Steps with a width: a correction to the cube-root opening of faceting

A vicinal surface cut at a small angle from a flat facet can lower its free energy by splitting into two parts: flat facet that reconstructs, and a steeper region that collects the steps. The slope of the steeper region follows a cube-root law in the undercooling. That law treats steps as lines without width. This tutorial finds where the assumption enters, replaces it by a smallest allowed distance between steps, and evaluates the change for a model of vicinal Si(111) below its 7×7 transition.

1. Conventions and the cube-root law

The slope s is the tangent of the angle between the surface and the facet plane. All steps go down in the same direction, have height h and run parallel on average. Their number per unit length across the steps is n = s/h. Free energies are counted per unit area projected onto the facet plane.

The unreconstructed stepped surface has the projected free energy

f(s) = γ₀ + b s + g s³, (1)

where b is the free energy of an isolated step per unit length, divided by h, and g measures the repulsion between steps. Reconstruction lowers the free energy of the flat facet to γ₀ − D and leaves the stepped phase unchanged. The energy of the boundaries between the two phases is left out.

Let the surface have mean slope m. If the stepped phase has slope s, it covers the fraction m/s of the projected area, and the facet covers the rest. The mean free energy is then

F = γ₀ − D + m C(s), with C(s) = [f(s) − γ₀ + D]/s. (2)

With (1), C(s) = b + D/s + g s². Setting its derivative to zero gives D = 2g s³, so the stepped phase takes the slope

s₀ = [D/(2g)]^(1/3). (3)

The transition is taken as first order at the temperature Tc. With undercooling t = Tc − T and entropy difference σ per unit area between the unreconstructed and the reconstructed facet, the leading term is D = σt. Hence s₀ varies as t^(1/3).

2. Where the assumption enters

The assumption sits in the term g s³. To see it, derive that term from wandering steps.

Take N steps of stiffness β across a length L, long enough along their own direction for the lowest eigenvalue of the transfer operator to set the free energy. A step at position x(y) costs the wandering energy ∫ (β/2)(dx/dy)² dy. The steps may not cross, and no other interaction acts between them. The free energy of wandering per unit length along the steps is then the lowest eigenvalue of

−[(kB T)²/(2β)] Σ ∂²/∂xᵢ², (4)

with eigenfunctions that vanish where two steps meet and at the two ends of L.

These are the conditions for free fermions in a box. The lowest state fills the wave numbers πj/L with j = 1 to N. Its eigenvalue is

E = [π²(kB T)²/(2βL²)] Σ j², with Σ j² = N(N + 1)(2N + 1)/6. (5)

For large N the sum tends to N³/3. Dividing E by L and setting n = N/L = s/h gives g s³, with

g = π²(kB T)²/(6βh³). (6)

The cube therefore rests on a definite premise: each step may use the whole length up to the point where it touches its neighbour. Steps as lines of zero width satisfy it.

3. Giving the steps a width

Now let neighbouring steps keep at least a distance a. Number the steps from left to right and define shifted positions

xᵢ′ = xᵢ − (i − 1)a. (7)

The condition xᵢ₊₁ − xᵢ ≥ a becomes xᵢ₊₁′ − xᵢ′ ≥ 0. Each shift is constant along its step, so the wandering energy does not change. The shifted steps are lines of zero width again, in a box of length L − (N − 1)a.

For large N at fixed n, this length is L(1 − na). The length in (5) shrinks by that factor, while the free energy is still divided by the true length L. Define

λ = a/h, so that na = λs. (8)

The projected free energy becomes

f(s) = γ₀ + b s + g s³/(1 − λs)², for 0 < s < 1/λ. (9)

Expanding the denominator gives g s³ + 2gλ s⁴ + …, so the width first appears as a fourth-power term.

4. The corrected slope

Insert (9) into the definition of C in (2):

C(s) = b + D/s + g s²/(1 − λs)². (10)

The last term has the derivative

2g s/(1 − λs)² + 2gλ s²/(1 − λs)³ = 2g s/(1 − λs)³. (11)

The derivative of C is therefore zero when

D = 2g [s/(1 − λs)]³. (12)

The right side rises from zero without bound as s goes from 0 to 1/λ. There is one solution, and C falls before it and rises after it, so it is the minimum. Taking the cube root and using (3) gives s/(1 − λs) = s₀, or

s* = s₀/(1 + λs₀). (13)

A surface with m < s* splits into facet and stepped phase of slope s*. For m > s*, the covered fraction m/s cannot exceed 1, so s cannot be smaller than m. Since C rises there, the best choice is s = m, which is the uniform stepped surface.

The first correction follows by expansion:

s* = s₀ − λs₀² + … (14)

The leading cube root survives, and the next term varies as t^(2/3). Relative to s₀, the correction varies as t^(1/3). Cutting the series after this term gives a slope that is too small by the fraction (λs₀)², because (1 − λs₀)(1 + λs₀) = 1 − (λs₀)².

The result is simpler in terms of the mean distance between steps, ℓ = h/s. Inverting (13) and multiplying by h gives

ℓ* = ℓ₀ + a, with ℓ₀ = h/s₀. (15)

The width adds itself once to the mean distance, at every undercooling covered by the model.

The reason is a balance of pressures. When the facet grows, it gains D per unit area and compresses the steps. The pressure of the steps is s f′(s) − f(s) + γ₀, which for (9) equals 2g[s/(1 − λs)]³. It depends on the free distance ℓ − a alone. Equal D therefore means equal free distance, whatever the width.

5. Size for a model of vicinal Si(111)

The model uses these assumed parameters:

Transition temperature Tc = 1100 K
Step height h = 0.3 nm
Smallest distance between steps a = 0.6 nm
Step stiffness β = 0.3 eV/nm
Entropy difference σ = 0.1 meV/(nm² K)

All slopes and temperatures below are results of this model. The coefficient g is evaluated at Tc and held there. Equation (6) gives g = 1.82 eV/nm², and (8) gives λ = 2.

Three undercoolings in the ratio 1 : 8 : 27 make s₀ grow in the ratio 1 : 2 : 3:

t = 1 K: s₀ = 0.0301, first-order slope 0.0283, full slope s* = 0.0284; reduction from s₀ to s*: 5.69 percent.

t = 8 K: s₀ = 0.0603, first-order slope 0.0530, full slope s* = 0.0538; reduction from s₀ to s*: 10.8 percent.

t = 27 K: s₀ = 0.0904, first-order slope 0.0741, full slope s* = 0.0766; reduction from s₀ to s*: 15.3 percent.

At t = 8 K the angle of the stepped phase falls from 3.45 to 3.08 degrees. The mean distance between its steps grows from 4.98 to 5.58 nm, and the difference is a.

Holding g at Tc is a separate simplification. At constant β, (6) makes g proportional to T², which multiplies s₀ by (Tc/T)^(2/3) = 1 + 2t/(3Tc) + …. This relative change is of order t, whereas the width enters at order t^(1/3). At t = 8 K the change of g raises s₀ by 0.488 percent, while the first-order width term λs₀ is 12.1 percent. A quadratic term in D, written D = σt(1 + qt), changes s₀ by the fraction qt/3 to first order and so also enters at order t.

6. What changes for a wafer with a given miscut

A wafer has a fixed mean slope m. On cooling, s* grows from zero, and faceting starts when s* reaches m. Setting s = m and D = σt in (12) gives the undercooling at onset:

t_on = (2g/σ) [m/(1 − λm)]³. (16)

Steps without width would give 2g m³/σ. The width multiplies this by (1 − λm)⁻³ = 1 + 3λm + …. The relative correction to the onset undercooling is thus, to first order, three times λm.

The two onset curves start together at small miscut and separate as the miscut grows, with the steps of finite width always needing the larger undercooling. Plotted is t_on from (16) against the miscut angle, for a = 0.6 nm and for zero width, with the other parameters of section 5 held fixed and g kept at its value at Tc. Above each curve the surface is split into facet and stepped phase; below it, the uniform stepped surface remains.

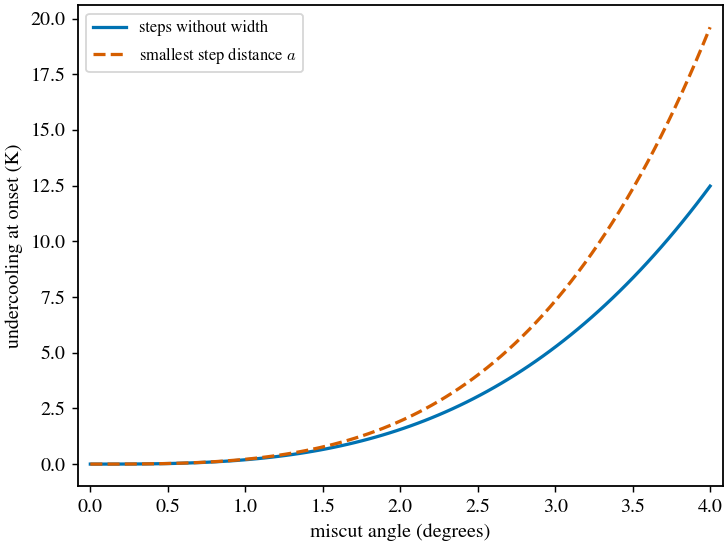

For a miscut of 3 degrees, m = 0.0524. Zero width puts the onset at 5.25 K below Tc. The width moves it to 7.32 K below Tc, a factor of 1.39.

7. What changes when Tc is read from slopes

Equation (3) suggests plotting the cube of the measured slope against temperature and extending a straight line to zero. With a width, s*³ is proportional to t/(1 + λs₀)³. The ratio s*³/t falls as t grows, so a line through two points below Tc reaches zero above Tc.

In the model, the line through the points at t = 8 K and t = 27 K overestimates Tc by 2.09 K. The local exponent shows the same bending:

d ln s*/d ln t = 1/[3(1 + λs₀)]. (17)

It tends to 1/3 as t goes to zero and equals 0.282 at t = 27 K.

Equation (15) supplies the corrected plot. Subtract a from the mean step distance and plot (ℓ* − a)⁻³ against temperature. Since ℓ* − a = h/s₀, this quantity equals σt/(2gh³). It is linear in temperature and reaches zero at Tc.